## Appendix: Regrown silicon thickness from an aluminium alloying cycle

### Result and conventions

A uniform aluminium layer of mass per area $M$ lies on a flat silicon wafer. At the peak temperature $T_p$ it forms a melt saturated with silicon. As the melt cools to the eutectic temperature $T_e$, it returns silicon to the wafer as an epitaxial layer. The thickness of this layer is

$$
W=\frac{M}{\rho}\left[\frac{F_p}{1-F_p}-\frac{F_e}{1-F_e}\right].
$$

Here $\rho$ is the density of solid silicon, taken as constant. $F(T)$ is the silicon mass fraction of the melt on the silicon-side liquidus, with $F_p=F(T_p)$ and $F_e=F(T_e)$. It is the silicon mass divided by the total melt mass, and it increases with temperature between $T_e$ and $T_p$. The mass $M$ counts the aluminium metal that enters the melt.

$W$ is the distance from the solid–melt interface at $T_p$ to the interface at $T_e$, before the remaining melt freezes. Silicon that solidifies within the eutectic is therefore not part of $W$.

It is convenient to refer silicon to aluminium rather than to the whole melt:

$$
r=\frac{\text{silicon mass in the melt}}{\text{aluminium mass in the melt}}=\frac{F}{1-F},
\qquad F=\frac{r}{1+r}.
$$

With $r_p$ and $r_e$ for the liquidus values at $T_p$ and $T_e$, the result reads $W=M(r_p-r_e)/\rho$.

### Route A: mass inventory of two equilibrium states

Let $S_0$ be the silicon mass per area of the wafer before alloying, and let $s$ be the silicon mass per area in the melt. The solid then holds $S_0-s$. The aluminium stays in the melt, whose total mass per area is $M+s$.

At equilibrium the melt composition lies on the liquidus:

$$
\frac{s}{M+s}=F .
$$

Multiplying out gives $s=FM+Fs$, hence $s(1-F)=FM$ and

$$
s(T)=M\,\frac{F(T)}{1-F(T)} .
$$

The denominator records that the melt gains mass as it dissolves silicon.

Apply this expression to the two end states. The solid holds $S_0-s(T_p)$ at the peak and $S_0-s(T_e)$ at the eutectic temperature. Its gain in mass per area is

$$
\bigl[S_0-s(T_e)\bigr]-\bigl[S_0-s(T_p)\bigr]=s(T_p)-s(T_e).
$$

All of this silicon is deposited on the wafer, so the gain equals $\rho W$. Therefore

$$
W=\frac{s(T_p)-s(T_e)}{\rho}
=\frac{M}{\rho}\left[\frac{F_p}{1-F_p}-\frac{F_e}{1-F_e}\right].
$$

The initial wafer mass cancels, provided that the wafer can supply the dissolved amount, $S_0>s(T_p)$.

### Route B: diffusion to a moving interface, in the limit of slow cooling

The second route follows the silicon flux through the melt during cooling. Equilibrium is imposed at the interface throughout cooling, but in the bulk of the melt at the start alone.

**Coordinate.** Let $z$ point from the wafer into the melt, with the interface at $z_i(t)$. Let $a(z,t)$ be the aluminium mass per volume of melt. Label each position by the aluminium mass per area between it and the interface:

$$
m=\int_{z_i}^{z}a\,dz',\qquad 0\le m\le M .
$$

Aluminium crosses neither the interface nor the outer surface, so a fixed $m$ moves with the aluminium. If $J$ is the silicon mass flux relative to the aluminium, positive toward the outer surface, silicon conservation reads

$$
\frac{\partial r}{\partial t}=-\frac{\partial J}{\partial m},\qquad J(M,t)=0,\qquad \rho v=-J(0,t),
$$

where $v$ is the growth speed of the solid.

**Flux law.** In the frame of the mass-average velocity, Fick's law gives the silicon flux $j=-\rho_L D\,\partial F/\partial z$, with melt density $\rho_L=a(1+r)$ and diffusion coefficient $D$. The aluminium flux in that frame is $-j$. Relative to aluminium, the silicon flux is $J=j-r(-j)=(1+r)j$. With $dF/dr=1/(1+r)^2$ and $\partial/\partial z=a\,\partial/\partial m$,

$$
J=-(1+r)\,a(1+r)\,D\,\frac{1}{(1+r)^2}\,a\,\frac{\partial r}{\partial m}
=-K\frac{\partial r}{\partial m},\qquad K=a^2D .
$$

$K$ is taken as constant.

**Cooling problem.** Cooling starts at $t=0$ from a uniform melt with $r=r_p$ and reaches $T_e$ at $t=t_c$. The interface follows the liquidus, $r(0,t)=r_\ell(t)$, which falls from $r_p$ to $r_e$. Write $b(t)=-dr_\ell/dt$ and let $0\le b(t)\le\beta$. The excess $u=r-r_\ell$ obeys

$$
\frac{\partial u}{\partial t}=K\frac{\partial^2u}{\partial m^2}+b(t),\qquad
u(0,t)=0,\quad \frac{\partial u}{\partial m}(M,t)=0,\quad u(m,0)=0 .
$$

The functions $\sin\lambda_n m$ with $\lambda_n=(n+\tfrac12)\pi/M$ and $n=0,1,2,\dots$ satisfy both boundary conditions. They are orthogonal on $0<m<M$ with squared norm $M/2$. Since $\int_0^M\sin\lambda_n m\,dm=1/\lambda_n$, the constant 1 has the coefficients $2/(M\lambda_n)$. Solving the first-order equation for each amplitude gives

$$
u(m,t)=\sum_{n=0}^{\infty}\frac{2}{M\lambda_n}\sin(\lambda_n m)
\int_0^t b(t')\,e^{-K\lambda_n^2(t-t')}\,dt' .
$$

The slope at $m=0$ is a sum of non-negative terms, so $v=(K/\rho)\,\partial u/\partial m\,(0,t)\ge0$: the solid does not redissolve during cooling.

**Excess silicon in the melt.** Integrating over the melt gives

$$
U(t)=\int_0^M u\,dm=\sum_{n=0}^{\infty}\frac{2}{M\lambda_n^2}
\int_0^t b(t')\,e^{-K\lambda_n^2(t-t')}\,dt' .
$$

Each time integral lies between zero and $\beta/(K\lambda_n^2)$. With $\sum_{n\ge0}(n+\tfrac12)^{-4}=\pi^4/6$,

$$
0\le U(t)\le\frac{2\beta}{MK}\sum_{n=0}^{\infty}\frac1{\lambda_n^4}=\frac{\beta M^3}{3K}.
$$

**Thickness.** Integrate the conservation law over $m$ and over the cooling time. The outer flux vanishes, so

$$
\rho W=-\int_0^{t_c}J(0,t)\,dt=Mr_p-\int_0^M r(m,t_c)\,dm
=M(r_p-r_e)-U(t_c).
$$

The bounds on $U$ now enclose the thickness:

$$
\frac{M(r_p-r_e)}{\rho}-\frac{\beta M^3}{3K\rho}\;\le\;W\;\le\;\frac{M(r_p-r_e)}{\rho}.
$$

For slow cooling, $\beta\to0$ at fixed $M$, $K$, $r_p$ and $r_e$, both bounds meet. Substituting $r=F/(1-F)$ gives

$$
W=\frac{M}{\rho}\left[\frac{F_p}{1-F_p}-\frac{F_e}{1-F_e}\right].
$$

### Numerical case

Consider screen-printed aluminium with $M=$ 7 mg/cm², fired at 800 °C. The following calculation is for a model aluminium–silicon system. Its assumed liquidus fractions are $F_p=$ 0.27 at the peak and $F_e=$ 0.12 at the eutectic temperature. The assumed density of solid silicon is 2.3 g/cm³, and the assumed wafer thickness is 200 µm.

| Quantity | Expression | Model value |
|---|---|---:|
| Silicon per aluminium at the peak | $r_p$ | 0.370 |
| Silicon per aluminium at the eutectic temperature | $r_e$ | 0.136 |
| Dissolved depth at the peak | $Mr_p/\rho$ | 11.3 µm |
| Depth left in the melt at $T_e$ | $Mr_e/\rho$ | 4.15 µm |
| Regrown thickness | $W$ | 7.11 µm |

The dissolved depth is smaller than the wafer thickness, so the wafer can saturate the melt.

For Route B, take an assumed diffusion coefficient $D=$ 10⁻⁴ cm²/s, an assumed aluminium mass per melt volume $a=$ 2 g/cm³ and an assumed cooling time $t_c=$ 4 s. Let $r_\ell$ fall linearly in time, so that $\beta=(r_p-r_e)/t_c$. The shortfall relative to the equilibrium thickness is then at most

$$
\frac{M^2}{3Kt_c},
$$

which is 1.02 % in this model. The regrown thickness lies between 7.034 µm and 7.107 µm.

Two consequences follow from the equilibrium result. First, differentiation at fixed $F_e$ gives

$$
\frac{\partial W}{\partial F_p}=\frac{M}{\rho(1-F_p)^2}.
$$

To first order, raising $F_p$ by 0.01 adds 0.571 µm.

$F_p$ is varied in the figure, which shows the equilibrium thickness $W$ and its tangent at $F_p=$ 0.27, with $M=$ 7 mg/cm², $F_e=$ 0.12 and $\rho=$ 2.3 g/cm³ held fixed. The curve steepens as $F_p$ rises and lies above the tangent on both sides of the model value, so the first-order estimate is too low for larger changes in either direction.

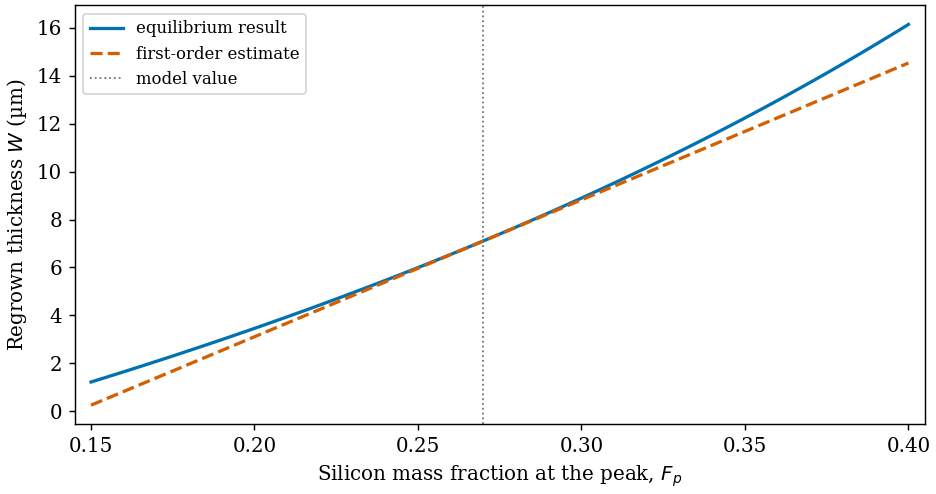

Second, if the melt stays in equilibrium throughout cooling, the silicon at height $w$ above the deepest interface forms when

$$
\frac{F}{1-F}=\frac{F_p}{1-F_p}-\frac{\rho w}{M}.
$$

This relation assigns a liquidus composition, and through $F(T)$ a growth temperature, to each depth in the layer. At half the regrown thickness the model melt has $F=$ 0.202.

### What each route assumes

Both routes use these premises:

- The layer is laterally uniform, and $M$ is constant from $T_p$ to $T_e$.
- The melt contains aluminium and silicon alone.
- The mass of aluminium incorporated in the regrown solid is set to zero.
- All rejected silicon joins the wafer, with none deposited elsewhere.
- The melt is uniform and on the liquidus at $T_p$.

**Route A** further assumes that the melt is uniform and on the liquidus when it reaches $T_e$. It needs no diffusion law, no cooling schedule and no equilibrium at intermediate temperatures. The net advance $W$ equals the thickness of the regrown crystal if the interface does not retreat below its position at $T_p$ during cooling.

**Route B** replaces the assumption of a uniform final melt by local equilibrium at the interface, one-dimensional Fickian diffusion with constant $K$, and a liquidus ratio that falls at a bounded rate. Uniformity at $T_e$ then follows in the limit $\beta\to0$, because the integrated excess $U$ vanishes. At a finite cooling rate the same premises give the two-sided bound on $W$.